The Ramsey expression for the nuclear shielding tensor

Premises. The nuclei are fixed. The electrons have the nonrelativistic Hamiltonian H₀ = Σₑ p²/2 + V, where Σₑ sums a one-electron expression over the electrons and V is a real, spin-free function of their positions. The eigenstates |n⟩, with energies Eₙ, are orthonormal and complete; sums over n include any continuum. The ground state |0⟩ is a nondegenerate singlet below an energy gap. Two classical perturbations act: a uniform magnetic field B and a point magnetic dipole m on nucleus K. Derivatives at m = B = 0 are understood as coefficients of the perturbation series. The indexes a, b, j, k, l are Cartesian and are summed when repeated.

Where α² comes from. We use SI-based atomic units, ħ = e = mₑ = 4πε₀ = 1, with electron charge −1. The speed of light is then 1/α, with α the fine-structure constant, and μ₀/4π = 1/(4πε₀c²) = α².

Which energy is differentiated. Let E(m, B) be the electronic ground-state energy, which excludes the bare nuclear Zeeman energy −m·B. The shielding tensor is defined by

σ_ab = ∂²E/∂m_a∂B_b at m = B = 0.  (1)

The bilinear part of the total energy is therefore −m_a(δ_ab − σ_ab)B_b, and the nucleus feels the field (1 − σ)B. The first index belongs to the moment, the second to the field.

How an origin enters. For an electron at r, write r_K = r − R_K and r_O = r − R_O, where R_K is the nuclear position and R_O a freely chosen gauge origin. The vector potential is A = A_B + A_K, with

A_B = ½ B × r_O,  A_K = α² (m × r_K)/r_K³.  (2)

Moving R_O adds a constant to A_B and leaves its curl, B, unchanged.

Expanding the kinetic energy. Minimal coupling replaces p by p + A. No component of A_B depends on its own coordinate, and A_K is the curl of α²m/r_K, so both have zero divergence. Hence p·A = A·p, and (p + A)²/2 = p²/2 + A·p + A²/2. Cyclic permutation of the triple products gives

A_B·p = ½ B·(r_O × p),  A_K·p = α² m·(r_K × p)/r_K³.

The cross term in A²/2 is A_B·A_K, which follows from

(B × r_O)·(m × r_K) = (m·B)(r_O·r_K) − (m·r_O)(B·r_K).

Thus m pairs with r_O and B with r_K, which fixes the order of the indexes. Collecting terms,

H = H₀ + ½ B·L_O + α² m·h + m_a D_ab B_b + ½ Σₑ (A_B² + A_K²),  (3)

where

L_O = Σₑ r_O × p,
h = Σₑ (r_K × p)/r_K³,
D_ab = (α²/2) Σₑ (r_O·r_K δ_ab − r_Oa r_Kb)/r_K³.

The operator r_K × p generates rotations about K and commutes with r_K⁻³, so h is Hermitian. The last term of (3) has parts of order B² and m², which do not enter (1).

Why electron spin drops out. The field couples to the total spin through a term proportional to B·S, which annihilates a singlet. The dipole couples through operators linear in the electron spins, which take a singlet into triplets. A contribution bilinear in m and B would have to return from such a triplet to |0⟩ through B·S or B·L_O. The first gives zero on |0⟩ and the second conserves total spin, so the contribution vanishes.

Why there is no first-order energy. Since H₀ is real and |0⟩ is nondegenerate, its wavefunction can be taken real. The operators L_O and h are Hermitian and purely imaginary. Their expectation values in |0⟩ are then both real and imaginary, hence zero.

Taking the two derivatives. Let |Ψ⟩ be the normalized ground state at m = 0 in the field B. The Hellmann–Feynman theorem gives, at m = 0,

∂E/∂m_a = ⟨Ψ|α² h_a + D_ab B_b|Ψ⟩.

Differentiation with respect to B_b acts on the operator, the bra and the ket. The last two terms are complex conjugates, so at B = 0

σ_ab = ⟨0|D_ab|0⟩ + 2α² Re⟨0|h_a|∂Ψ/∂B_b⟩.  (4)

Differentiating the Schrödinger equation, with zero first-order energy, gives (H₀ − E₀)|∂Ψ/∂B_b⟩ = −½ L_Ob|0⟩. Normalization removes the real part of ⟨0|∂Ψ/∂B_b⟩, and a choice of phase removes its imaginary part. Therefore |∂Ψ/∂B_b⟩ = −½|χ_b⟩, where

(H₀ − E₀)|χ_b⟩ = L_Ob|0⟩,  ⟨0|χ_b⟩ = 0.  (5)

This response equation contains no reference to the dipole, so its three solutions serve for every nucleus. Projecting it on an excited state gives ⟨n|χ_b⟩ = ⟨n|L_Ob|0⟩/(Eₙ − E₀).

The result. Insert this in (4). The factor 2 from bra and ket cancels the ½ of the orbital Zeeman term, leaving −α² Re⟨0|h_a|χ_b⟩ as the second term. This yields the Ramsey expression σ = σᵈ + σᵖ, with the diamagnetic and paramagnetic parts

σᵈ_ab = (α²/2) ⟨0|Σₑ (r_O·r_K δ_ab − r_Oa r_Kb)/r_K³|0⟩,  (6)

σᵖ_ab = −α² Re Σ_(n≠0) ⟨0|h_a|n⟩⟨n|L_Ob|0⟩/(Eₙ − E₀).  (7)

Moving the origin. Replace R_O by R_O + d. Then r_O becomes r_O − d, and L_O becomes L_O − d × P, with P = Σₑ p. Define F = ⟨0|Σₑ r_K/r_K³|0⟩. Both parts change linearly in d:

Δσᵈ_ab = −(α²/2)(d·F δ_ab − d_a F_b),  (8)

Δσᵖ_ab = α² Re Σ_(n≠0) ⟨0|h_a|n⟩⟨n|(d × P)_b|0⟩/(Eₙ − E₀).

Why the changes cancel. Because V commutes with positions, P = i[H₀, Σₑ r]. With Y = Σₑ d × r, it follows that

⟨n|(d × P)_b|0⟩ = i(Eₙ − E₀)⟨n|Y_b|0⟩,

and the energy denominators cancel. The term n = 0 may be added, since ⟨0|h_a|0⟩ = 0. Completeness then collapses the sum:

Δσᵖ_ab = α² Re(i⟨0|h_a Y_b|0⟩) = (iα²/2)⟨0|[h_a, Y_b]|0⟩.

The second equality holds because the complex conjugate of ⟨0|h_a Y_b|0⟩ is ⟨0|Y_b h_a|0⟩. In terms of the Levi-Civita symbol, h_a = Σₑ ε_ajk r_Kj p_k/r_K³, and for each electron [p_k, Y_b] = −iε_blk d_l. The contraction ε_ajk ε_blk = δ_ab δ_jl − δ_al δ_jb gives

[h_a, Y_b] = −i Σₑ (d·r_K δ_ab − d_a r_Kb)/r_K³,

and hence

Δσᵖ_ab = (α²/2)(d·F δ_ab − d_a F_b) = −Δσᵈ_ab.  (9)

The total is independent of the origin. The proof used two properties of the states: they are eigenstates of H₀, and they are complete.

Along the axis of a linear molecule. Let the nuclei lie on the z axis and let |0⟩ be a Σ state, meaning that its angular momentum about this axis is zero. For an origin on the axis, L_Oz|0⟩ = 0, so (7) gives σᵖ_az = 0 for every a. Axial symmetry puts F along z. For a shift off the axis, (9) then gives Δσᵖ_zz = 0, but Δσᵖ_xz = −(α²/2)d_x F_z. The component σᵖ_zz thus vanishes for every origin, whereas σᵖ_xz vanishes if and only if d_x F_z = 0, with d measured from a point on the axis. Reflections in the xz and yz planes make the total tensor diagonal, and axial rotations make σ_xx = σ_yy. We write σ∥ = σ_zz and σ⊥ = σ_xx.

A model for the proton in H₂. Place the protons at z = ±s, with K at +s and an assumed bond length 2s = 1.4 bohr. Take two noninteracting electrons, paired in the lowest orbital of the well

V = Σₑ [u²(x² + y²) + w²z²]/2,

with assumed frequencies u = 0.7 and w = 0.5 in atomic units. The numbers below belong to this model. The orbital is φ ∝ exp[−(ux² + uy² + wz²)/2]. Put the gauge origin on the axis at z = t. Direct differentiation gives, for one electron,

L_Ox φ = i[(w − u)yz + uty]φ.

The functions yzφ and yφ are oscillator eigenstates with excitation energies u + w and u. Equation (5) is therefore solved by

|χ_x⟩ = i Σₑ g|0⟩,  g = y(κz + t),  κ = (w − u)/(w + u).

Reducing the matrix element. Write z_K = z − s and Q = y ∂/∂z − z_K ∂/∂y, so that (r_K × p)_x = −iQ. From here on, ⟨…⟩ is an average over φ². Terms linking different electrons vanish because h has zero expectation value in φ, leaving

σᵖ_xx = −2α² ∫ r_K⁻³ φ Q(gφ) d³r.

Now φQ(gφ) = φ²Qg + ½ gQ(φ²). The operator Q differentiates along circles of constant r_K, so integration by parts has no boundary term and turns the second piece into −½ φ²Qg. Thus σᵖ_xx = −α²⟨Qg/r_K³⟩, with Qg = κy² − z_K(κz + t). Define

I = ⟨y²/r_K³⟩,  J = ⟨z_K²/r_K³⟩,  G = ⟨z_K/r_K³⟩.

Using z = z_K + s here and in (6), we obtain

σᵈ_xx = α²[I + J + (s − t)G],  (10)

σᵖ_xx = α²[κ(J − I + sG) + tG],  (11)

σ⊥ = α²[(1 − κ)I + (1 + κ)(J + sG)],  σ∥ = 2α²I.  (12)

The terms in t agree with (8) and (9), since F_z = 2G.

The three integrals. Insert r_K⁻³ = (4/√π) ∫₀^∞ q² exp(−q²r_K²) dq. Completing the square shows that φ² exp(−q²r_K²) is a Gaussian of total weight

W = [u/(u + q²)] √[w/(w + q²)] exp[−wq²s²/(w + q²)].

In it, y has mean zero and variance 1/[2(u + q²)], while z_K has mean −ws/(w + q²) and variance 1/[2(w + q²)]. Hence

I = (4/√π) ∫₀^∞ q²W/[2(u + q²)] dq,
J = (4/√π) ∫₀^∞ q²W [1/(2(w + q²)) + w²s²/(w + q²)²] dq,
G = −(4/√π) ∫₀^∞ q²W ws/(w + q²) dq.

The numbers. With κ = −0.167, quadrature gives I = 0.2424, J = 0.3320 and G = −0.1948 in atomic units. In parts per million, α² is 53.25 ppm. Equations (10) and (11) give the perpendicular components for three origins:

Origin at the other proton (t = −s): σᵈ_xx = 16.06 ppm, σᵖ_xx = 7.68 ppm, sum 23.74 ppm.
Origin at the midpoint (t = 0): σᵈ_xx = 23.32 ppm, σᵖ_xx = 0.42 ppm, sum 23.74 ppm.
Origin at proton K (t = s): σᵈ_xx = 30.59 ppm, σᵖ_xx = -6.85 ppm, sum 23.74 ppm.

The paramagnetic part is positive for the midpoint origin and negative for the origin at K, so even its sign depends on the origin. Omitting the excitation to yφ from (7) would remove the term tG from (11), and the sum would then rise by 7.26 ppm between these two origins. With both excitations included, (12) gives the model proton σ⊥ = 23.74 ppm and a purely diamagnetic σ∥ = 25.82 ppm. The isotropic shielding is (σ∥ + 2σ⊥)/3 = 24.43 ppm.

The origin position t runs in the figure from the other proton at the left edge to proton K at the right edge, with 2s = 1.4 bohr, u = 0.7 and w = 0.5 held fixed. The diamagnetic part (10) rises by 10.37 ppm per bohr, and the paramagnetic part (11) falls at the same rate, changing sign just past the midpoint. Their sum stays at σ⊥ = 23.74 ppm for every origin.

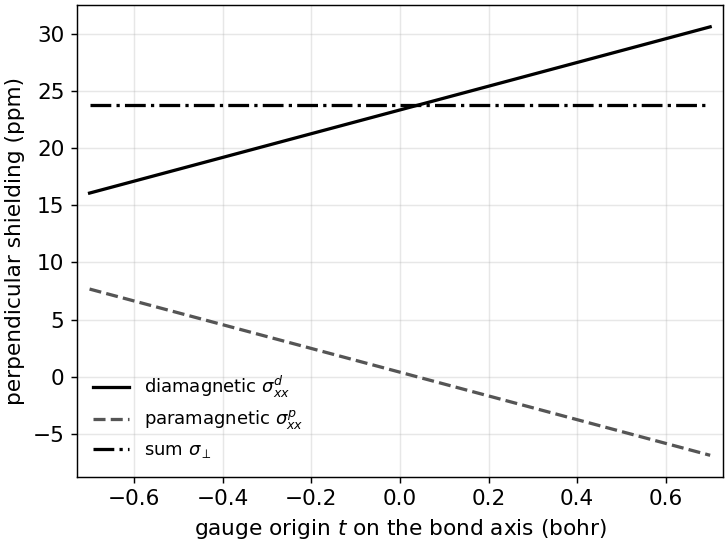

